# How the electron density in Ge:P responds when neutral P₄V clusters limit it

## The question

I take germanium at 600 °C with a uniform total phosphorus concentration $C$ of 2 × 10²⁰ cm⁻³, and I let $m=4$ donors bind with one vacancy into a neutral cluster. In which direction, and by how much, does the electron density $n$ move if I change one thing at a time? I vary the phosphorus content, the vacancy supply, the temperature, the background doping, the cluster size and the treatment of the carriers. For each change I reason out a prediction first and then solve the balance equation.

## Premises

1. A phosphorus atom is either an isolated substitutional ion P⁺, of concentration $d$, or a member of a neutral cluster $\mathrm{P}_m\mathrm{V}$, of concentration $c$. The model contains no other complex and no precipitate, so $C=d+mc$.
2. Defects are dilute on a fixed density $N_s$ of lattice sites. Their standard chemical potentials $\mu^\circ$ and the conduction band edge $E_c$ do not depend on the concentrations.
3. Electrons obey Boltzmann statistics, with an effective density of states $N_c\propto T^{3/2}$.
4. Vacancies are in equilibrium with a surface that creates and absorbs them, so the chemical potential of the neutral vacancy is zero. To vary this later I write $\mu_V=k_BT\ln S$, where $S$ is the neutral vacancy concentration divided by its equilibrium value. The baseline has $S=1$.
5. The material is extrinsic: I leave holes and charged vacancies out of the charge balance, which reads $n=d+Q$. Here $Q$ is the concentration of other donors minus that of acceptors, all ionised and taking no part in any complex. The baseline has $Q=0$.
6. The cluster reaction has reached equilibrium, and $n$ is the density at the annealing temperature.

These premises set the range of validity. Where I relax one, I keep the others.

## The balance equation

The cluster is neutral and the donors are positive, so the reaction has to consume $m$ electrons:

$$m\,\mathrm{P}^+ + m\,e^- + \mathrm{V}^0 \rightleftharpoons \mathrm{P}_m\mathrm{V}.$$

Equilibrium requires $m\mu_d+m\mu_e+\mu_V=\mu_c$. A vacancy with $z$ negative charges has chemical potential $\mu_V+z\mu_e$ and needs $m-z$ further electrons, so writing the reaction with a charged vacancy gives the same condition. Premises 2 and 3 give

$$\mu_d=\mu_d^\circ+k_BT\ln\frac{d}{N_s},\qquad \mu_c=\mu_c^\circ+k_BT\ln\frac{c}{N_s},\qquad \mu_e=E_c+k_BT\ln\frac{n}{N_c}.$$

I insert these and define $\Delta G=\mu_c^\circ-m\mu_d^\circ-mE_c$, which includes the cost of making the vacant site. The result is

$$c=SK\,d^m n^m,\qquad K=N_s^{1-m}N_c^{-m}\,e^{-\Delta G/k_BT}. \tag{1}$$

With $d=n-Q$, the count of phosphorus atoms becomes

$$C=(n-Q)+mSK\,(n-Q)^m n^m. \tag{2}$$

For $S=1$ and $Q=0$ this is

$$C=n+mK\,n^{2m}. \tag{3}$$

Half of the exponent $2m$ comes from the donors and half from the electrons that neutralise them.

I call $f=mc/C$ the clustered fraction. In (3) the second term is $fC$, so

$$n=f^{1/(2m)}\,n_\infty,\qquad n_\infty=\left(\frac{C}{mK}\right)^{1/(2m)}. \tag{4}$$

Since $n<n_\infty$, the active fraction $1-f=n/C$ lies below $n_\infty/C$, which goes to zero as $C$ grows. Within the premises, therefore, $f\to1$ and $n\to n_\infty$ at high doping. For $m=4$ the electron density grows as the eighth root of the phosphorus content.

## The baseline

I specify $K$ through the density $n_*$ at which the two terms of (3) are equal, $n_*=(mK)^{-1/(2m-1)}$. As parameters of the model at 600 °C I assume $n_*$ = 2 × 10¹⁹ cm⁻³, $N_s$ = 4 × 10²² cm⁻³ and $N_c$ = 5 × 10¹⁹ cm⁻³. By (1) they correspond to $\Delta G$ = −1.89 eV, and phosphorus occupies 0.500 % of the sites. Every number below belongs to this model.

I keep $n_*$ as a fixed scale and set $x=n/n_*$, $y=C/n_*$ and $q=Q/n_*$. With $\kappa$ the ratio of $K$ to its baseline value, (2) reads

$$y=(x-q)+S\kappa\,(x-q)^m x^m. \tag{5}$$

The right side increases with $x$ wherever $x$ and $x-q$ are positive, so for $y>\max(0,-q)$ there is one physical root.

The baseline has $y$ = 10 and the root $x_0$ = 1.310. The electron density is $n_0$ = 2.62 × 10¹⁹ cm⁻³ and the clustered fraction is $f_0$ = 0.869. The asymptote (4) gives $n_\infty$ = 2.67 × 10¹⁹ cm⁻³, which is 1.8 % above $n_0$.

## One response formula

I vary (2) about a state with $Q=0$ and divide by $C$. The free donors carry the weight $1-f$ and the clusters the weight $f$:

$$\delta\ln C=(1-f)\left(\delta\ln n-\frac{\delta Q}{n}\right)+f\left[\delta\ln(SK)+2m\,\delta\ln n-m\frac{\delta Q}{n}\right].$$

Collecting the terms in $\delta\ln n$ gives

$$D\,\delta\ln n=\delta\ln C-f\,\delta\ln(SK)+\bigl[1+(m-1)f\bigr]\frac{\delta Q}{n},\qquad D=1+(2m-1)f. \tag{6}$$

The divisor $D$ runs from 1 without clusters to $2m$ when they hold all the phosphorus. At the baseline it is $D_0$ = 7.08.

I now have three levels of prediction for the ratio $n/n_0$. The *limit estimate* sets $f=1$ before and after the change. The *slope estimate* applies the baseline derivative to the whole change. The *full solution* is the new root of the balance equation.

## Change 1: twice the phosphorus

**Reasoning.** The coefficient of $\delta\ln C$ in (6) is positive, so $n$ rises. Most of the phosphorus is already clustered, and the cluster population goes as $n^{2m}$. Doubling that population takes a factor $2^{1/(2m)}$ = 1.091 in $n$, which is the limit estimate. The slope estimate is $2^{1/D_0}$ = 1.103.

These two numbers bracket the answer. From (3), $f/(1-f)=x^{2m-1}$, so $f$ rises along the way. The local exponent $1/D$ therefore falls from $1/D_0$ and stays above $1/(2m)$.

**Calculation.** Solving (5) with $2y$ in place of $y$ gives $n/n_0$ = 1.099, inside the bracket. Of the added phosphorus, 1.3 % appears as free donors. The active fraction drops from 13.1 % to 7.20 %.

## Change 2: vacancies out of equilibrium

I let an outside source or sink hold the neutral vacancy concentration at $S$ = 10 or at $S$ = 0.1, with the clusters in equilibrium with that population.

**Reasoning.** Vacancies are a reactant, so an excess makes clusters and lowers $n$. A cluster takes one vacancy against $2m$ donors and electrons, so a small fall in $n$ offsets a large rise in $S$. The limit estimate is $S^{-1/(2m)}$ and the slope estimate is $S^{-f_0/D_0}$, with $f_0/D_0$ = 0.123. For the excess they give 0.7499 and 0.7539.

The derivative of $f/D$ with respect to $f$ is $1/D^2$, which is positive. An excess raises $f$, so the full solution must lie between the two estimates. A deficit lowers $f$, so the gain must fall short of its slope estimate, 1.3264.

**Calculation.** The roots of (5) give $n/n_0$ = 0.7533 for the excess and 1.3252 for the deficit, as predicted.

Because $S$ and $K$ enter (2) as a product, the same excess is equivalent to lowering $\Delta G$ by $k_BT\ln S$ = 0.173 eV. The factor $f$ in (6) also says that the response fades when there are few clusters. At a phosphorus content of 10¹⁹ cm⁻³ the clustered fraction is 0.74 %, and the same excess costs 4.4 % of the electrons, against 24.7 % at the baseline.

The electron density $n$ from (5) is plotted against the phosphorus content for $S=1$, 10 and 0.1, at 600 °C with $m=4$ and $Q=0$. At low $C$ the three curves merge into $n=C$, and the vacancy supply hardly matters. Around $C=n_*$ = 2 × 10¹⁹ cm⁻³ they bend over towards parallel eighth-root lines, the asymptote $n_\infty$ of (4) shifted by the factor $S^{-1/(2m)}$.

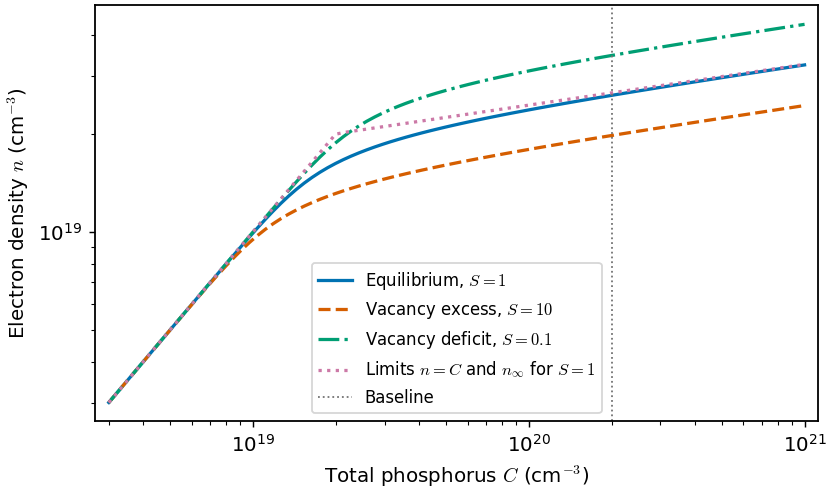

## Change 3: a hotter anneal

I raise the temperature from 600 °C to 700 °C with $S=1$.

**Reasoning.** Two effects compete. Heating raises the equilibrium vacancy concentration, which favours clusters, and it weakens the Boltzmann factor that binds them. To separate the two I write

$$\Delta G=-(E_b-E_f)-T\,\Delta s.$$

Here $E_f$ is the formation energy of the neutral vacancy, and $E_b$ is the energy released when an existing neutral vacancy, $m$ ions and $m$ band-edge electrons combine. I take both energies and the entropy $\Delta s$ as independent of temperature. With $B=E_b-E_f$ and $N_c\propto T^{3/2}$, equation (1) gives

$$\kappa=\frac{K(T_2)}{K(T_1)}=\left(\frac{T_1}{T_2}\right)^{3m/2}\exp\left[-\frac{B}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right]. \tag{7}$$

The entropy has cancelled. Differentiating (7) and using (6), I find the apparent activation energy of the electron density,

$$E_a\equiv k_BT^2\,\frac{d\ln n}{dT}=\frac fD\left(B+\frac{3m}{2}k_BT\right). \tag{8}$$

Heating therefore raises $n$ when $B+\tfrac32mk_BT$ is positive and lowers it when that sum is negative.

I assume $E_b$ = 4 eV and $E_f$ = 2.5 eV. Then $B$ = 1.5 eV, and I predict a rise. The factor $f/D$ reduces the activation energy to $E_a$ = 0.239 eV at the baseline.

**Calculation.** The equilibrium concentration of neutral vacancies grows by a factor of 30.4. The remaining part of (7), from $E_b$ and $N_c$, is a factor of 0.00221, and the product is $\kappa$ = 0.0673. The limit estimate $\kappa^{-1/(2m)}$ is 1.401, the slope estimate $\kappa^{-f_0/D_0}$ is 1.393, and the root of (5) gives 1.391. In this model the hotter crystal holds more vacancies and fewer clusters.

## Change 4: a background of other dopants

I add either acceptors or a second donor that does not cluster, each at 10¹⁹ cm⁻³.

**Reasoning.** At fixed $d$, each acceptor would remove one electron. But electrons are a reactant in (1), so removing them dissolves clusters, and the released donors return part of the loss. An added donor does the reverse and drives phosphorus into clusters. Equation (6) gives the size:

$$\frac{dn}{dQ}=\frac{1+(m-1)f}{D}=\frac12+\frac{1-f}{2D}. \tag{9}$$

This slope runs from 1 at $f=0$ to $1/2$ at $f=1$, whatever $m$ is. At the baseline it is 0.509, and the slope estimate is $n/n_0=1+(dn/dQ)\,Q/n_0$.

For the limit estimate I put all the phosphorus into clusters. Then $mK(dn)^m=C$, so the product $dn$ is pinned at $n_\infty^2$. With $d=n-Q$ this is a quadratic in $n$, whose positive root is

$$n=\frac Q2+\sqrt{\frac{Q^2}{4}+n_\infty^2}. \tag{10}$$

The square root exceeds $n_\infty$ for either sign of $Q$. In the limit of full clustering each acceptor therefore costs less than half an electron and each donor supplies more than half.

**Calculation.** With acceptors, (5) gives $n/n_0$ = 0.823, a loss of 0.463 electrons per acceptor. With the second donor it gives 1.212, a gain of 0.555 electrons per added atom. For additions of this size, both fall on the same side of one half as in the limit of full clustering.

The free phosphorus moves opposite to the electrons. Its share $d/C$ rises to 15.8 % with the acceptors and falls to 10.9 % with the second donor.

## Change 5: a smaller cluster

I replace $m=4$ by $m'=3$. The unit of $K$ depends on $m$, so I need a rule for the comparison. I hold $n_*$ fixed, which keeps the half-active point at $C=2n_*$ for both sizes.

**Reasoning.** The balance is $y=x+x^{2m}$, and all these curves cross at $x=1$, $y=2$. Above the crossing a smaller exponent stores less phosphorus at a given $x$, so $x$ has to rise. Below the crossing it stores more, so $x$ has to fall. Treating $m$ as continuous and differentiating at fixed $y$, I get

$$\frac{\partial\ln n}{\partial m}=-\frac{2f\ln x}{D}, \tag{11}$$

which changes sign at $x=1$. The baseline lies above the crossing, so I predict a rise. The slope estimate is $\exp[2f_0(m-m')\ln x_0/D_0]$ = 1.069. The limit estimate is $y^{1/(2m')-1/(2m)}$ = 1.101.

**Calculation.** The root gives $n/n_0$ = 1.092. The local exponent $d\ln n/d\ln C$ rises from 0.141 to 0.189. At the lower phosphorus content of 10¹⁹ cm⁻³, which lies below the crossing, the same change of size lowers $n$ by 1.9 %.

## Change 6: Fermi–Dirac electrons

The baseline has $n_0/N_c$ = 0.524. I now relax premise 3 and keep $K$ unchanged.

**Reasoning.** With $\eta=(\mu_e-E_c)/k_BT$ the density is $n=N_c\mathcal F_{1/2}(\eta)$, where

$$\mathcal F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{\epsilon^j\,d\epsilon}{1+e^{\epsilon-\eta}}.$$

The equilibrium condition contains $\mu_e$, so the electron factor $n^m$ in (1) becomes $(N_ce^\eta)^m$. I define $\gamma=e^\eta/\mathcal F_{1/2}(\eta)$ and obtain

$$C=n+mK\gamma^m n^{2m}. \tag{12}$$

The Fermi occupation is smaller than $e^{\eta-\epsilon}$ at every energy, so $\gamma>1$. Degeneracy thus acts like a vacancy excess $S=\gamma^m$, and $n$ must fall.

For the size I use the expansion $\mathcal F_{1/2}=e^\eta-2^{-3/2}e^{2\eta}+\dots$, which gives $\ln\gamma= n/(2^{3/2}N_c)$ to first order in $n/N_c$. Evaluated at $n_0$, this is 0.185. The limit estimate is then $\gamma^{-1/2}$ = 0.912, and the slope estimate is $\gamma^{-mf_0/D_0}$ = 0.913.

**Calculation.** Solving (12) for $\eta$ gives −0.560 and $n/n_0$ = 0.920. Both estimates overstate the loss. They use the value of $\gamma$ estimated at the old density, whereas at the new root $\ln\gamma$ is 0.169.

Degeneracy also changes the response to added phosphorus. Since $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}$, differentiating (12) gives

$$\frac{d\ln C}{d\ln n}=1-f+mf(1+g),\qquad g=\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)}. \tag{13}$$

For $g=1$ this reduces to $D$. At the new root $g$ = 1.17, and the local exponent $d\ln n/d\ln C$ is 0.129, smaller than the Boltzmann value of 0.141. Equation (12) also replaces (4) by $n=f^{1/(2m)}\gamma^{-1/2}n_\infty$. The eighth-root law thus applies where $f$ is close to 1 while $n$ remains small against $N_c$.

## Change 7: holes in the charge balance

I return to Boltzmann statistics and restore the holes, with an assumed intrinsic density $n_i$ = 2 × 10¹⁸ cm⁻³.

**Reasoning.** Holes of density $p=n_i^2/n$ are positive charges that join no cluster. They enter (2) as $Q=p$, so $n$ rises. By (9) the slope estimate of the relative rise is $(dn/dQ)(n_i/n_0)^2$ = 0.30 %. In the limit of full clustering, $dn=n_\infty^2$ together with $d=n-n_i^2/n$ gives $n^2=n_\infty^2+n_i^2$.

**Calculation.** Solving (5) with $q=n_i^2/(n\,n_*)$ gives a rise of 0.30 %. For this $n_i$, the extrinsic premise shifts the baseline density by less than one per cent.

## The changes side by side

The three middle columns give $n/n_0$. The last gives the share of phosphorus present as free ions in the full solution.

| Change | Limit estimate | Slope estimate | Full solution | $d/C$ (%) |
|---|---|---|---|---|
| None | 1 | 1 | 1 | 13.1 |
| $C$ doubled | 1.091 | 1.103 | 1.099 | 7.20 |
| Vacancy excess | 0.750 | 0.754 | 0.753 | 9.87 |
| Vacancy deficit | 1.334 | 1.326 | 1.325 | 17.4 |
| Anneal at 700 °C | 1.401 | 1.393 | 1.391 | 18.2 |
| Acceptors | 0.830 | 0.806 | 0.823 | 15.8 |
| Second donor | 1.205 | 1.194 | 1.212 | 10.9 |
| Three donors per cluster | 1.101 | 1.069 | 1.092 | 14.3 |
| Fermi–Dirac electrons | 0.912 | 0.913 | 0.920 | 12.1 |
| Holes included | 1.003 | 1.003 | 1.003 | 13.1 |

Equation (6) sorts the changes of composition and reaction constant into two kinds. A factor applied to $C$ or to $SK$ reaches $n$ through a power whose magnitude tends to $1/(2m)$. A background charge reaches $n$ additively, with a slope of at least one half at $Q=0$. In this model a non-clustering donor amounting to 5 % of the phosphorus content therefore raises $n$ by 21.2 %, more than the 9.95 % I gain by doubling the phosphorus.